Dear Marta,

The first estimate in this letter is wrong. It gives a stress void of 96.0 nm in a copper line that can supply at most 51.8 nm. The square-root law it uses is sound for a long line. The mistake lies in applying it after the relaxation front has reached a blocking end. I set out the model, then the wrong attempt, its symptom, the faulty line and the repair.

## The model line

A Cu line in porous SiCOH is held at 175 °C without current. It fills $0\le x\le L$ with $L$ = 5000 nm and has a width of 100 nm. At $x=0$ a void opens at time $t=0$. At $x=L$ the line ends on a barrier that no atom crosses. We want the void length $\ell$ after 2000 h.

Stress $\sigma$ is positive in tension, equal in all three directions and uniform over the cross-section. It starts at $\sigma_0$ everywhere. The void surface carries no stress, and its capillary pressure is left out. The metal and its surroundings respond elastically, and the surroundings respond locally: the stress at $x$ depends on the material added at $x$. I work to first order in strain, so the void face stays at $x=0$ in the equations.

**The effective modulus.** Let $c$ be the volume of atoms added at $x$, divided by the volume of metal there. The added atoms enlarge the stress-free volume by the fraction $c$. The stress change $\sigma-\sigma_0$ alters the metal's volume by the fraction $(\sigma-\sigma_0)/K$, where $K$ is its bulk modulus. A rise in tension pulls the cavity walls inward, so the cavity volume changes by $-(\sigma-\sigma_0)/K_c$, where $K_c$ is the cavity stiffness. Metal and cavity must still fit:

$$c+\frac{\sigma-\sigma_0}{K}=-\frac{\sigma-\sigma_0}{K_c},\qquad\text{hence}\qquad c=\frac{\sigma_0-\sigma}{B},\quad \frac1B=\frac1K+\frac1{K_c}.$$

For a cubic crystal $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa (Blaschke) give $K$ = 137 GPa, which the model keeps at the line's temperature. For the soft dielectric I assume $K_c$ = 5 GPa. Then $B$ = 4.82 GPa.

**Transport.** With atomic volume $\Omega$, the chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$. Let $D$ be the diffusivity averaged over the cross-section, independent of stress. The atomic flux, positive away from the void, is

$$J=-\frac{D}{\Omega k_BT}\frac{\partial\mu}{\partial x}=\frac{D}{k_BT}\frac{\partial\sigma}{\partial x}.$$

Atoms move toward higher tension. Conservation of atoms reads $\partial c/\partial t=-\Omega\,\partial J/\partial x$. Inserting $c=(\sigma_0-\sigma)/B$ gives

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

The void grows by the volume that leaves its face, per unit area:

$$\frac{d\ell}{dt}=\Omega J(0,t)=\frac{\kappa}{B}\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}.$$

The remaining parameters are assumed: $\sigma_0$ = 50 MPa, $D$ = 10⁻¹⁸ m²/s and $\Omega$ = 0.012 nm³. They give $\kappa$ = 9.36 × 10⁻¹⁸ m²/s and a strain $\sigma_0/B$ = 0.0104. All lengths and times below are therefore results of the model.

## The wrong attempt

*This section contains the mistake, and its final number is wrong.*

The line is 50 times longer than it is wide. It is therefore a long line, and I treat it as extending to infinity. The stress must vanish at $x=0$ and must start at $\sigma_0$. Both conditions, and the diffusion equation, are met by

$$\sigma(x,t)=\sigma_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right).$$

Its slope at the void is $\sigma_0/\sqrt{\pi\kappa t}$. The growth rate is then $(\sigma_0/B)\sqrt{\kappa/(\pi t)}$, and integration from zero time gives

$$\ell_\infty(t)=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}.$$

After 2000 h the void is 96.0 nm long. **(Wrong answer.)**

## The symptom

Every atom that left the void is still in the line, because the far end is closed. The void length must therefore equal the added volume per unit area:

$$\ell=\int_0^L c\,dx=\frac{L}{B}\left(\sigma_0-\bar\sigma\right),\qquad \bar\sigma=\sigma_0-\frac{B\ell}{L},$$

where $\bar\sigma$ is the mean stress along the line. Put the wrong length into the second formula, and the mean stress becomes −42.6 MPa. The minus sign means compression.

That cannot happen in this model. The stress starts at $\sigma_0>0$, is held at zero at one end and has zero slope at the other. By the maximum principle for the diffusion equation it stays between 0 and $\sigma_0$. In physical terms, atoms leave the void face because the line is in tension. When the tension has gone, no gradient is left to move them.

The same balance gives a ceiling. Since $\bar\sigma\ge0$,

$$\ell\le\ell_{\max}=\frac{\sigma_0L}{B},$$

which is 51.8 nm here. The wrong answer is 1.85 times this ceiling.

You can run this check with a pocket calculator. It has a blind spot, however. The ratio $\ell_\infty/\ell_{\max}=2\sqrt{\kappa t/(\pi L^2)}$ passes 1 at $\kappa t/L^2=\pi/4$, which in this line means 583 h. Before that time the check raises no alarm, although the formula may already be off. The mended derivation shows by how much.

## The faulty line

The faulty line is "It is therefore a long line, and I treat it as extending to infinity." It compares $L$ with the width, but the width does not appear in the diffusion equation. The length that does appear is the reach of the relaxation front, $2\sqrt{\kappa t}$. After 2000 h it is 1.64 × 10⁴ nm, which is larger than $L$.

The error-function profile then breaks a condition that the attempt never wrote down. At the barrier its slope is

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=L}=\frac{\sigma_0}{\sqrt{\pi\kappa t}}\,e^{-L^2/(4\kappa t)}>0,$$

so it sends atoms out through a wall that no atom crosses. The amount follows from the added volume beyond $L$ in the infinite line:

$$\int_L^\infty\frac{\sigma_0-\sigma}{B}\,dx=\frac{\sigma_0}{B}\left[2\sqrt{\frac{\kappa t}{\pi}}\,e^{-L^2/(4\kappa t)}-L\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{\kappa t}}\right)\right].$$

Of the 96.0 nm in the wrong answer, 52.9 nm has been stored in copper that does not exist.

## The mended derivation

The missing condition is $J(L,t)=0$, or $\partial\sigma/\partial x=0$ at $x=L$. Measure time by

$$\tau=\frac{\kappa t}{L^2}.$$

**Step 1: extend the line by reflection.** Continue the initial stress as an odd function about $x=0$ and as an even function about $x=L$. Diffusion preserves both symmetries. The first keeps the stress zero at the void, and the second keeps the slope zero at the barrier. The extended initial stress is a square wave of period $4L$. It jumps by $(-1)^n2\sigma_0$ at $x=2nL$, for every integer $n$.

**Step 2: find the slope at the void.** The gradient $\partial\sigma/\partial x$ obeys the same diffusion equation as the stress. It starts as a row of spikes, one for each jump, and each spike spreads into a Gaussian. Their sum at $x=0$ is

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{\sigma_0}{\sqrt{\pi\kappa t}}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2/\tau}\right].$$

The 1 in the bracket is the infinite line. The other terms are the barrier's answer. The first of them carries $e^{-(2L)^2/(4\kappa t)}$: the news has to travel to the barrier and back, a distance of $2L$.

**Step 3: integrate in time.** Write $\ell=\ell_{\max}F(\tau)$. The growth law becomes $dF/d\tau$ = bracket$/\sqrt{\pi\tau}$, and

$$F(\tau)=2\sqrt{\frac{\tau}{\pi}}+2\sum_{n=1}^{\infty}(-1)^n g_n(\tau),$$

$$g_n(\tau)=\int_0^\tau\frac{e^{-n^2/s}}{\sqrt{\pi s}}\,ds=2\sqrt{\frac{\tau}{\pi}}\,e^{-n^2/\tau}-2n\,\mathrm{erfc}\!\left(\frac{n}{\sqrt\tau}\right).$$

**Step 4: bound the error of the square-root law.** The $g_n$ are positive, decrease with $n$ and tend to zero. The alternating sum therefore has the sign of its first term and is no larger than it:

$$0<2\sqrt{\frac{\tau}{\pi}}-F(\tau)<2g_1(\tau).$$

The square-root law thus overestimates the void at every $t>0$ in a line with a blocking end. Divide the bound by $2\sqrt{\tau/\pi}$ and set $u=1/\sqrt\tau$. The excess, as a fraction of $\ell_\infty$, is below

$$b=2\left[e^{-u^2}-\sqrt\pi\,u\,\mathrm{erfc}(u)\right],\qquad \frac{db}{du}=-2\sqrt\pi\,\mathrm{erfc}(u)<0.$$

So $b$ grows with time. At $\tau=1/4$ it is 0.35 percent. This gives a rule for the bench:

$$t\le\frac{L^2}{4\kappa}\quad\Longrightarrow\quad \ell=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}\ \text{ to within that fraction.}$$

For the present line the rule ends at 186 h. It also measures the blind spot of the ceiling check. At $\tau=\pi/4$, where the check first responds, the square-root law is already 13.2 percent above the mended length.

**Step 5: write the late-time form.** For large $\tau$ a sine series is handier. The functions $\sin(m\pi x/2L)$ with odd $m$ vanish at the void and have zero slope at the barrier. Expanding the uniform initial stress in them gives

$$\sigma=\sigma_0\sum_{m\ \mathrm{odd}}\frac{4}{m\pi}\sin\!\left(\frac{m\pi x}{2L}\right)e^{-m^2\pi^2\tau/4}.$$

The mean of each sine over the line is $2/(m\pi)$. Insert the mean stress into the volume balance:

$$\boxed{\;\ell(t)=\frac{\sigma_0L}{B}\left[1-\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{1}{m^2}\exp\!\left(-\frac{m^2\pi^2\kappa t}{4L^2}\right)\right]\;}$$

This is the same $F(\tau)$ as in Step 3. As $t\to\infty$ the void stops at $\ell_{\max}$, and the compression that exposed the wrong attempt never appears.

Time $t$ is varied in the plot of void length, with $L$ = 5000 nm, $\kappa$ = 9.36 × 10⁻¹⁸ m²/s and $\sigma_0/B$ = 0.0104 held fixed; both axes are logarithmic, so the square-root law is a straight line. The blocked line follows it up to the marked time $L^2/(4\kappa)$, 186 h, and later bends over toward the ceiling of 51.8 nm. The square-root law crosses that ceiling and keeps rising.

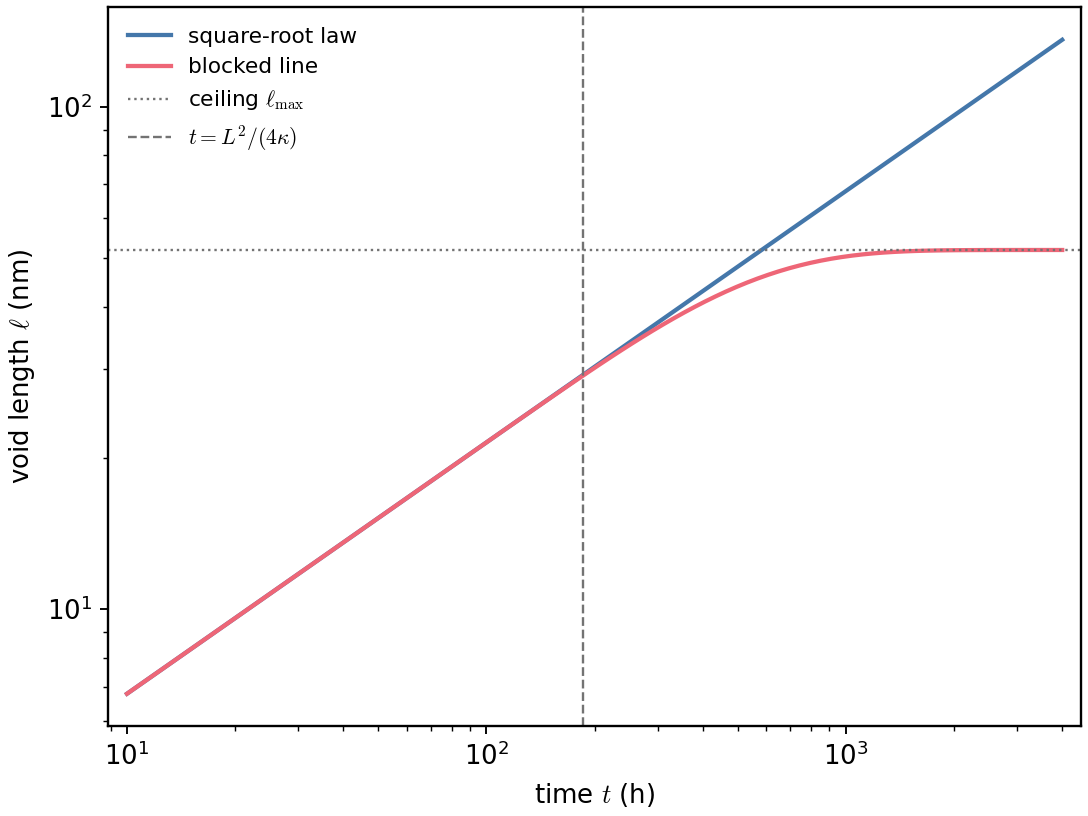

## The size of the error

After 2000 h the line has $\tau$ = 2.69. The mended void length is 51.8 nm, against 96.0 nm from the wrong attempt. The error is 44.2 nm, or 85.4 percent of the mended value.

In the table each time is four times the one above it.

| Time (h) | $\tau$ | Square-root law (nm) | Blocked line (nm) | Ratio |
|---|---|---|---|---|
| 125 | 0.168 | 24.0 | 24.0 | 1.00 |
| 500 | 0.674 | 48.0 | 43.9 | 1.09 |
| 2000 | 2.69 | 96.0 | 51.8 | 1.85 |

The first row lies inside the rule of Step 4, and there the two lengths agree to within its bound. The table also suggests a test that needs no material parameters. Measure the void at $t$ and at $4t$. While the square-root law holds, the second length is twice the first. Between the last two rows the blocked line gives a factor of 1.18.

The slip also spoils a fit. Suppose you measured the mended length at 2000 h and solved the square-root law for $\kappa$, with $\sigma_0/B$ known. You would obtain

$$\frac{\kappa_{\mathrm{fit}}}{\kappa}=\left(\frac{\ell}{\ell_\infty}\right)^2,$$

which is 0.291 here. The diffusivity would come out too low by the same factor, although nothing was wrong with the measurement.

## A void fed from both sides

Suppose the void sits within the line, with an arm of length $L_1$ on one side and $L_2$ on the other, each ending on a barrier. Both arms start at $\sigma_0$ and see zero stress at the void. The void therefore separates the two diffusion problems, and their contributions add:

$$\ell=\frac{\sigma_0}{B}\left[L_1F\!\left(\frac{\kappa t}{L_1^2}\right)+L_2F\!\left(\frac{\kappa t}{L_2^2}\right)\right].$$

While $t\le L^2/(4\kappa)$ holds for both arms, each supplies $\ell_\infty$ to within the bound of Step 4. Feeding from both sides then doubles the length:

$$\ell\simeq\frac{4\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}.$$

The shorter arm decides when the doubling ends. Take $L_1$ = 5000 nm as before and $L_2=4L_1$. After 2000 h the doubled law gives 192 nm, while the sum over the two arms gives 148 nm. The long arm still follows the square root, and the short one has almost emptied its store: it has delivered 99.9 percent of its ceiling.

For your line, then, compute $L^2/(4\kappa)$ for each arm before you use the square root. For an arm that has passed this time, use the boxed formula.

Henrik